The stability limit of a stretched liquid with a density maximum

CONVENTIONS

The system is a one-component liquid with a smooth equation of state P(T, V), where V is the volume per unit mass. Tension is negative P. The subscripts T and V denote partial derivatives of P at fixed other variable: P_T = (∂P/∂T)_V, P_V = (∂P/∂V)_T, P_TV = ∂²P/∂T∂V, and so on.

The liquid is mechanically stable where P_V < 0. Stretched at fixed T, it reaches the spinodal, the volume V_s(T) at which P_V = 0. There the isotherm has a minimum, and P_VV > 0 is assumed. The spinodal pressure is p(T) = P(T, V_s(T)). Liquid states at temperature T therefore have V < V_s(T) and P > p(T).

The density-maximum line joins the states in which the density, followed along an isobar, has a maximum in T.

PROBLEM 1. Which derivatives mark a density maximum?

Express the density-maximum condition through derivatives of P(T, V).

Solution. Along an isobar P does not change, so

P_T + P_V (∂V/∂T)_P = 0, or (∂V/∂T)_P = −P_T/P_V.

In the stable liquid P_V is negative, so thermal expansion has the sign of P_T. It vanishes where P_T = 0.

To tell a maximum from a minimum, differentiate the first equation once more along the isobar. Where (∂V/∂T)_P = 0, what remains is

P_TT + P_V (∂²V/∂T²)_P = 0, or (∂²V/∂T²)_P = −P_TT/P_V.

A density maximum is a volume minimum. With P_V < 0, the conditions P_T = 0 and P_TT > 0 give one.

PROBLEM 2. What is the slope of the spinodal?

Find dp/dT.

Solution. Differentiating P_V(T, V_s(T)) = 0 gives dV_s/dT = −P_TV/P_VV, which is finite because P_VV > 0. The chain rule then gives

dp/dT = P_T + P_V dV_s/dT.

The second term is zero, since P_V = 0 on the spinodal and its factor is finite. Hence

dp/dT = (∂P/∂T)_V, evaluated on the spinodal.

The spinodal pressure falls on heating where P_T < 0 and rises where P_T > 0. It is stationary where the line P_T = 0 meets the spinodal.

PROBLEM 3. Is the stationary point a minimum?

A density-maximum line runs to higher T and lower P until it meets the spinodal. Show that p(T) has a minimum there. Assume that at the meeting point a = P_TT > 0, b = P_TV < 0, c = P_VV > 0 and ac ≠ b².

Solution. Let t and v be the small offsets of T and V from the meeting point, where the pressure is P_m. Both first derivatives vanish there, so to second order

P = P_m + a t²/2 + b t v + c v²/2.

On the spinodal P_V = b t + c v = 0, so v = −b t/c and

p = P_m + (a − b²/c) t²/2.

On the density-maximum line P_T = a t + b v = 0, so v = −a t/b and

P = P_m + a (ac − b²) t²/(2b²).

Both curves are horizontal at the meeting point in the P–T plane, so they touch there.

The sign of ac − b² follows from stability. On the density-maximum line

P_V = (b² − ac) t/b.

The line arrives from lower temperature, t < 0, and b < 0, so t/b > 0. The arriving states are stable, P_V < 0, which requires ac > b². Then a − b²/c > 0, and p(T) has a minimum. Cooling below this temperature raises the spinodal pressure again: the spinodal is re-entrant.

PROBLEM 4. Can the line avoid the spinodal?

A density-maximum line starts at a liquid state (T₁, P₁) with negative slope dP/dT. Assume P_TT > 0 throughout the liquid region considered and on its spinodal. Assume also that V_s(T) is continuous and that at some T₂ > T₁ the spinodal pressure is at least P₁. What can the line do as it is followed into tension?

Solution. Because P_TT > 0, the condition P_T = 0 fixes T as a smooth function of V along the line, with

dT/dV = −P_TV/P_TT.

Since P_T = 0 on the line, the pressure changes along it as dP/dV = P_V < 0. Following the line to larger V therefore means following it to lower pressure. Dividing the two rates gives its slope:

dP/dT = −P_V P_TT/P_TV.

The slope is negative exactly when P_TV < 0. There are two cases.

Case 1: the slope stays negative. Then T rises and P stays below P₁. The line cannot reach T₂ inside the liquid, because liquid pressures there exceed P₁. It is confined to temperatures between T₁ and T₂, where V_s is bounded, so V cannot grow without end. The line must reach the spinodal. Under the conditions of Problem 3 the spinodal is then re-entrant.

Case 2: the slope changes sign inside the liquid. With P_V < 0 and P_TT > 0, this requires P_TV to pass through zero. There dT/dV = 0: the line is vertical in the P–T plane and turns back to lower temperature.

If the premise P_TT > 0 is dropped, there is a third possibility: at P_TT = 0 the line can pass from density maxima to density minima.

The turning point also shows in the compressibility κ = −1/(V P_V). On the density-maximum line V is stationary along the isobar, so

(∂κ/∂T)_P = P_TV/(V P_V²).

While the line has negative slope, κ on it increases on isobaric cooling. At the turning point κ is stationary in T.

PROBLEM 5. Model silica A: the line reaches the spinodal

Treat liquid silica as a model liquid. Let x = V/V* − 1 and τ = T − T*, where V* is the volume at the reference temperature T* and zero pressure. Take

P = −B x + C x²/2 + A (τ²/2 − g τ x).

All constants are assumed: T* = 2000 K, B = 10 GPa, C = 40 GPa, A = 1000 Pa/K² and g = 2000 K. Find the density-maximum line, the spinodal and its minimum. Then find the temperatures between which the liquid can carry a tension of 1.3 GPa.

Solution. Since x is a linear function of V, the earlier results hold with x in place of V. The derivatives are

P_T = A (τ − g x), P_TT = A, P_x = −B + C x − A g τ.

The density-maximum line is τ = g x. It starts at T* and P = 0 with slope −B/g = −5.00 MPa/K.

Setting P_x = 0 gives the spinodal:

x_s = (B + A g τ)/C,
p = A τ²/2 − (B + A g τ)²/(2C).

The two lines meet where τ = g x_s, that is, at

τ_m = g B/(C − A g²).

For the assumed constants C exceeds A g², so τ_m is positive. Completing the square gives

p = p_min + (A/2)(1 − A g²/C)(τ − τ_m)², with p_min = −B²/[2(C − A g²)].

The minimum lies at T = 2556 K and p_min = −1.39 GPa. At T* the spinodal pressure is −1.25 GPa, which is less negative: the colder liquid fails at a smaller tension.

At the fixed pressure P = −1.3 GPa, liquid states exist where p < P. The limits are

τ = τ_m ± √{2(P − p_min)/[A(1 − A g²/C)]},

or T = 2111 K and T = 3000 K. The model liquid loses stability on heating past the upper limit and also on cooling past the lower one.

The expansion tells the two limits apart. At both, P_V tends to zero from below. At the upper limit P_T > 0, so (∂V/∂T)_P tends to +∞. At the lower limit P_T < 0, so it tends to −∞: the liquid swells ever more steeply as it is cooled towards instability.

PROBLEM 6. Model silica B: the line turns back

Keep the constants of model A, but replace g x in the thermal term by

m(x) = g x − r x²/2,

with assumed r = 20000 K. Restrict the model to T ≥ T*. Does the spinodal still have a minimum?

Solution. Now P_T = A [τ − m(x)], so the density-maximum line is τ = m(x). Its initial slope is again −B/g, the same as in model A. It turns back at x = g/r, where

τ = g²/(2r), P = −B g/r + C g²/(2r²) − A g⁴/(8r²).

This is T = 2100 K and P = −0.805 GPa. The returning branch comes back to T* at x = 2g/r and P = −1.20 GPa.

The spinodal follows from P_x = −B + C x − A τ (g − r x) = 0:

x_s = (B + A g τ)/(C + A r τ).

With d = B/C − g/r and k = A r/C, this becomes x_s − g/r = d/(1 + kτ). Problem 2 then gives

dp/dT = A [τ − g²/(2r) + r d²/(2(1 + kτ)²)].

The bracket has the τ-derivative 1 − k r d²/(1 + kτ)³. For τ ≥ 0 this is at least 1 − k r d², and here k r d² = 0.225, so the bracket grows with τ. Its value at τ = 0 is positive because d > g/r; the slope there is 0.125 MPa/K. The spinodal pressure therefore rises throughout T ≥ T* and has no minimum inside this range.

Since P_T is nowhere zero on the spinodal for T ≥ T*, the density-maximum line never meets it there. The line starts in the stable liquid and stays in it until it returns to T*.

The lowest spinodal pressure of model B in this range is its value at T*, −1.25 GPa. A tension of 1.3 GPa, which model A carries between two temperatures, is beyond the reach of liquid B at every T ≥ T*.

The spinodal of model A falls to a minimum where the density-maximum line meets it, whereas that of model B rises from T* on, and its density-maximum line turns back without touching it. The spinodals are drawn as curves and the density-maximum lines as points, with B = 10 GPa, C = 40 GPa, A = 1000 Pa/K² and g = 2000 K in both models, and r = 20000 K in model B. The horizontal line at P = −1.3 GPa crosses the spinodal of model A twice and stays below that of model B.

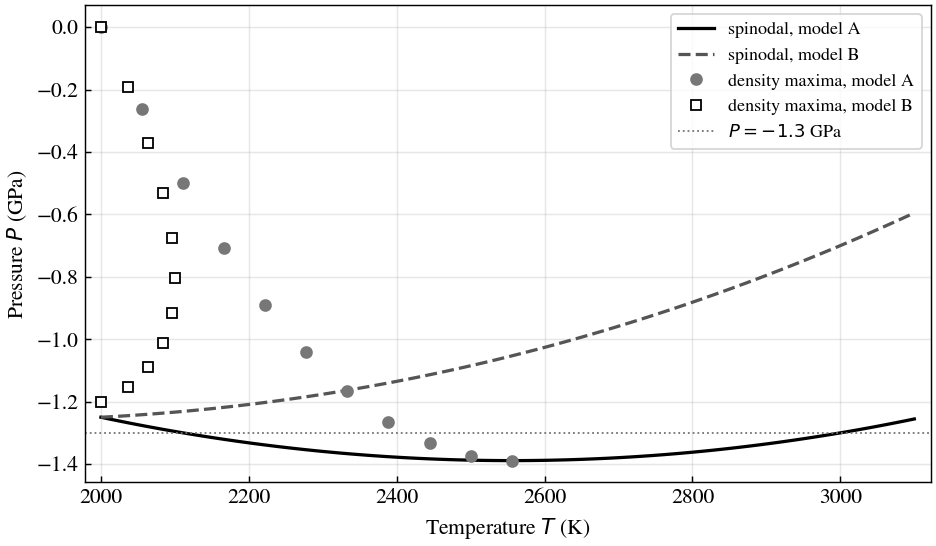

The two models share the density-maximum temperature at zero pressure and the initial slope of the line. These two data therefore do not decide whether the spinodal is re-entrant. What decides it here is whether P_TV changes sign before the line reaches the spinodal: in model A it does not, and the spinodal has a minimum; in model B it does, and the line turns back.